Minimum total pressure of a gas-releasing interface reaction: limits and scaling

1. The bound

Let pure solids in contact react at temperature T and release N ideal gases with coefficients nᵢ > 0, whose sum is n. No gas is consumed. The standard pressure is p₀ = 100 kPa, and the equilibrium constant is K = exp(−ΔG°/RT), with ΔG° the standard reaction Gibbs energy. The solids are given unit activity until Section 6. At partial pressures pᵢ the reaction Gibbs energy is

ΔG = RT ln(Q/K), Q = ∏(pᵢ/p₀)^nᵢ. (1)

Define the reactive pressure P = Σpᵢ, the fractions xᵢ = pᵢ/P and the weights wᵢ = nᵢ/n. Substituting pᵢ = xᵢP in (1) gives

ΔG = nRT[ln(P/P_min) − D], (2)

P_min = n p₀ [K/∏nᵢ^nᵢ]^(1/n), D = Σwᵢ ln(wᵢ/xᵢ). (3)

Since ln u ≤ u − 1, with equality at u = 1 alone, −D ≤ Σ(xᵢ − wᵢ) = 0. Equilibrium with all the solids present requires ΔG = 0, so

P = P_min exp(D) ≥ P_min. (4)

Equality holds when the partial pressures are in the ratio of the nᵢ. An initially empty closed cavity has this ratio, because all its gas comes from the reaction. If P < P_min, equation (2) makes ΔG negative at every composition, and the reaction is driven forward. An inert gas does not enter Q and does not count towards P.

2. Scales and dimensionless groups

Equation (3) can be written

P_min = p₀ K^(1/n) exp(−Σwᵢ ln wᵢ). (5)

Changing the standard pressure to p₀′ multiplies K by (p₀/p₀′)ⁿ and leaves p₀K^(1/n) unchanged. Multiplying the reaction equation by a positive number changes neither K^(1/n) nor the weights. Thus P_min is independent of both conventions. The last factor in (5) is at least 1, and the inequality D ≥ 0 with xᵢ = 1/N shows that it is at most N.

Take a ZnO film against a carbon layer at T = 1100 K:

ZnO(s) + C(s) = Zn(g) + CO(g).

In the model, Zn and CO are the sole reactive gases, no further condensed phase forms, and carbon is in excess. Both coefficients are 1, so P_min = 2p₀√K. We assume a temperature-independent reaction enthalpy ΔH° = 360 kJ/mol and entropy ΔS° = 290 J/(mol K). The numerical results belong to this model. They begin with

ΔG° = 41 kJ/mol, K = 0.0113, P_min = 21.3 kPa.

The compiled room-temperature lattice constants of wurtzite ZnO are a = 3.25 Å and c = 5.207 Å (arXiv:1206.3780). With two formula units per cell, the molar volume is v = √3 N_A a²c/4 = 14.3 cm³/mol, which we assume to hold at T. An assumed molar volume of 5 cm³/mol for carbon brings the total for the reacting solids to v_s = 19.3 cm³/mol.

Let the film have thickness d and face a closed cavity whose volume per unit film area is L. Let b be the initial CO pressure at T, and P_s the hydrostatic pressure on the solids. Four dimensionless groups organise the problem:

β = b/P_min (gas excess),
θ = ΔH°/(2RT) (inverse temperature),
λ = 2RTd/(vP_min L) (oxide supply),
σ = (P_s − p₀)/P_v, with P_v = 2RT/v_s (load on the solids).

Dimensions alone would allow d/L and RT/(vP_min) to enter separately. The mole balance of Section 5 joins them into λ.

3. Gas composition

Expand D about xᵢ = wᵢ. The linear terms sum to zero, and to second order

P/P_min ≈ 1 + ½ Σ(xᵢ − wᵢ)²/wᵢ.

In the opposite limit, let one fraction xⱼ tend to zero while the others stay finite. Equation (4) then gives a divergence P ∝ xⱼ^(−wⱼ).

The cavity precharged with CO connects these limits. At fixed volume the reaction adds equal pressures of both gases, so p_CO = p_Zn + b. The equilibrium condition is p_Zn(p_Zn + b) = P_min²/4, and its positive root gives

2p_Zn/P_min = √(1 + β²) − β, P/P_min = √(1 + β²). (6)

For β ≪ 1,

P/P_min ≈ 1 + β²/2, 2p_Zn/P_min ≈ 1 − β + β²/2.

The total pressure responds in second order and the zinc pressure in first order. At β = 0.1, P rises by 0.50% while p_Zn falls by 9.5%.

For β ≫ 1,

P/P_min ≈ β + 1/(2β), 2p_Zn/P_min ≈ [1 − 1/(4β²)]/(2β).

The precharge now sets the total pressure, and p_Zn approaches P_min²/(4b). The two asymptotes of P cross at β = 1, where (6) gives P = 30.1 kPa and p_Zn = 4.40 kPa.

The total pressure stays close to P_min = 21.3 kPa at small β, where the zinc pressure is already falling, and beyond β = 1 the two approach their asymptotes b and P_min²/(4b). The figure shows both pressures from (6) on logarithmic axes, for the CO-precharged cavity at fixed volume and T = 1100 K.

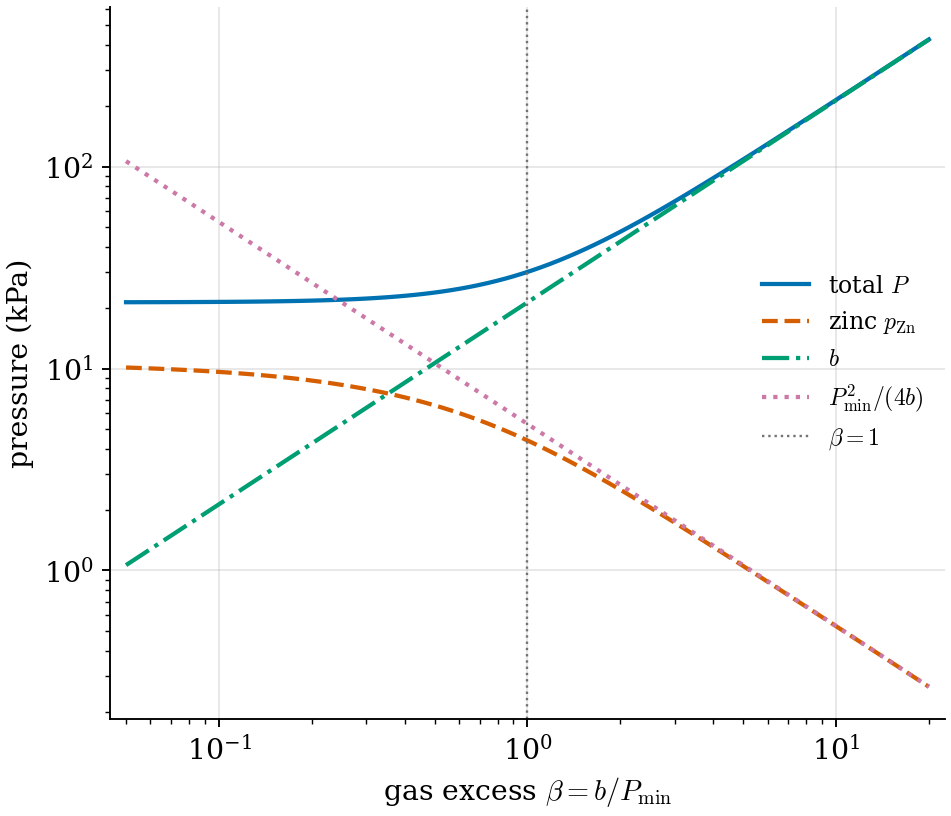

4. Temperature

With ΔG° = ΔH° − TΔS°,

P_min = P_∞ exp(−θ), P_∞ = 2p₀ exp(ΔS°/2R). (7)

For θ ≪ 1 the model saturates as P_min ≈ P_∞(1 − θ). As θ grows without limit, P_min vanishes faster than any power of T. The crossover θ = 1 lies formally at 2.16 × 10⁴ K. The setting has θ = 19.7 and is on the low-temperature side.

A change from T to T(1 + ε) multiplies P_min by

exp[θε/(1 + ε)] ≈ 1 + θε + (θ²/2 − θ)ε².

For large θ the response is therefore linear while |ε| ≪ 1/θ. The factor reaches e at ε = 1/(θ − 1), a rise of 58.9 K.

If the total gas pressure is held at P_ext < P_∞, equation (7) gives P_min = P_ext at

T_x = ΔH°/[ΔS° − 2R ln(P_ext/2p₀)]. (8)

Above T_x we have P ≤ P_ext < P_min, so no gas composition can bring the two solids into equilibrium. For P_ext = p₀, T_x = 1194 K. This lies below the temperature ΔH°/ΔS° = 1241 K at which K = 1, because each gas supplies half the pressure. For P_ext = 1 Pa the threshold falls to 730 K.

5. Film thickness and cavity size

Treat the cavity volume as fixed. Consuming a thickness t of oxide releases t/v moles of each gas per unit area, so p_Zn = RTt/(vL). An initially empty cavity reaches equilibrium when t equals

d* = vP_min L/(2RT). (9)

Hence λ = d/d*. For λ > 1 the pressure reaches P_min and the fraction 1/λ of the film is lost. For λ < 1 the film is used up first. Together,

P/P_min = min(λ, 1). (10)

The crossover at λ = 1 is a kink, and at fixed volume neither branch has a correction term. The lower branch is consistent with (4), whose premise that all the solids remain has ceased to hold.

For L = 1 mm, d* = 16.7 nm. A film with d = 10 nm has λ = 0.600 and disappears, leaving P = 12.8 kPa. Part of the same film survives if L is below 0.600 mm.

A CO precharge reduces the equilibrium loss to t = d*[√(1 + β²) − β], by (6). For λ < 1, the survival condition t < d becomes

β > (1 − λ²)/(2λ). (11)

The required excess is 1/(2λ) for a very thin film, with relative correction −λ², and tends to zero as 1 − λ near the crossover. For the film above, b must exceed 11.3 kPa.

6. The volume of the solids

Now let the solids be incompressible and bear the total gas pressure P_s, including any inert gas, with all gases still ideal. Their Gibbs energy rises by v_s(P_s − p₀) per mole of reaction. This multiplies the equilibrium value of Q by exp(2σ) and changes the minimum pressure to

P_min exp(σ). (12)

For |σ| ≪ 1 the factor is 1 + σ to first order. For large σ the growth is exponential, each further load P_v multiplying the minimum by e. The crossover scale is P_v = 946 MPa, and a shift of 1% needs P_s = 9.51 MPa. Pressurising with an inert gas thus raises the reactive pressure that the interface requires.

In an initially empty cavity the load is the reactive pressure itself, so P = P_min exp[(P − p₀)/P_v]. When P_min and p₀ are both small compared with P_v, one iteration gives

P/P_min ≈ 1 + (P_min − p₀)/P_v.

The correction is −8.33 × 10⁻⁵ in the setting.

The same scale governs the growth of the cavity. Consuming a thickness t of oxide, together with its carbon, enlarges L to L + tv_s/v. At unit activity the balance becomes RTt/v = (P_min/2)(L + tv_s/v), whence

t = d*/(1 − η) ≈ d*(1 + η), η = P_min/P_v < 1.

Here η = 2.25 × 10⁻⁵. For an initially empty cavity at 1100 K, the premises of unit activity and fixed cavity volume each change the equilibrium loss of oxide by less than one part in 10⁴.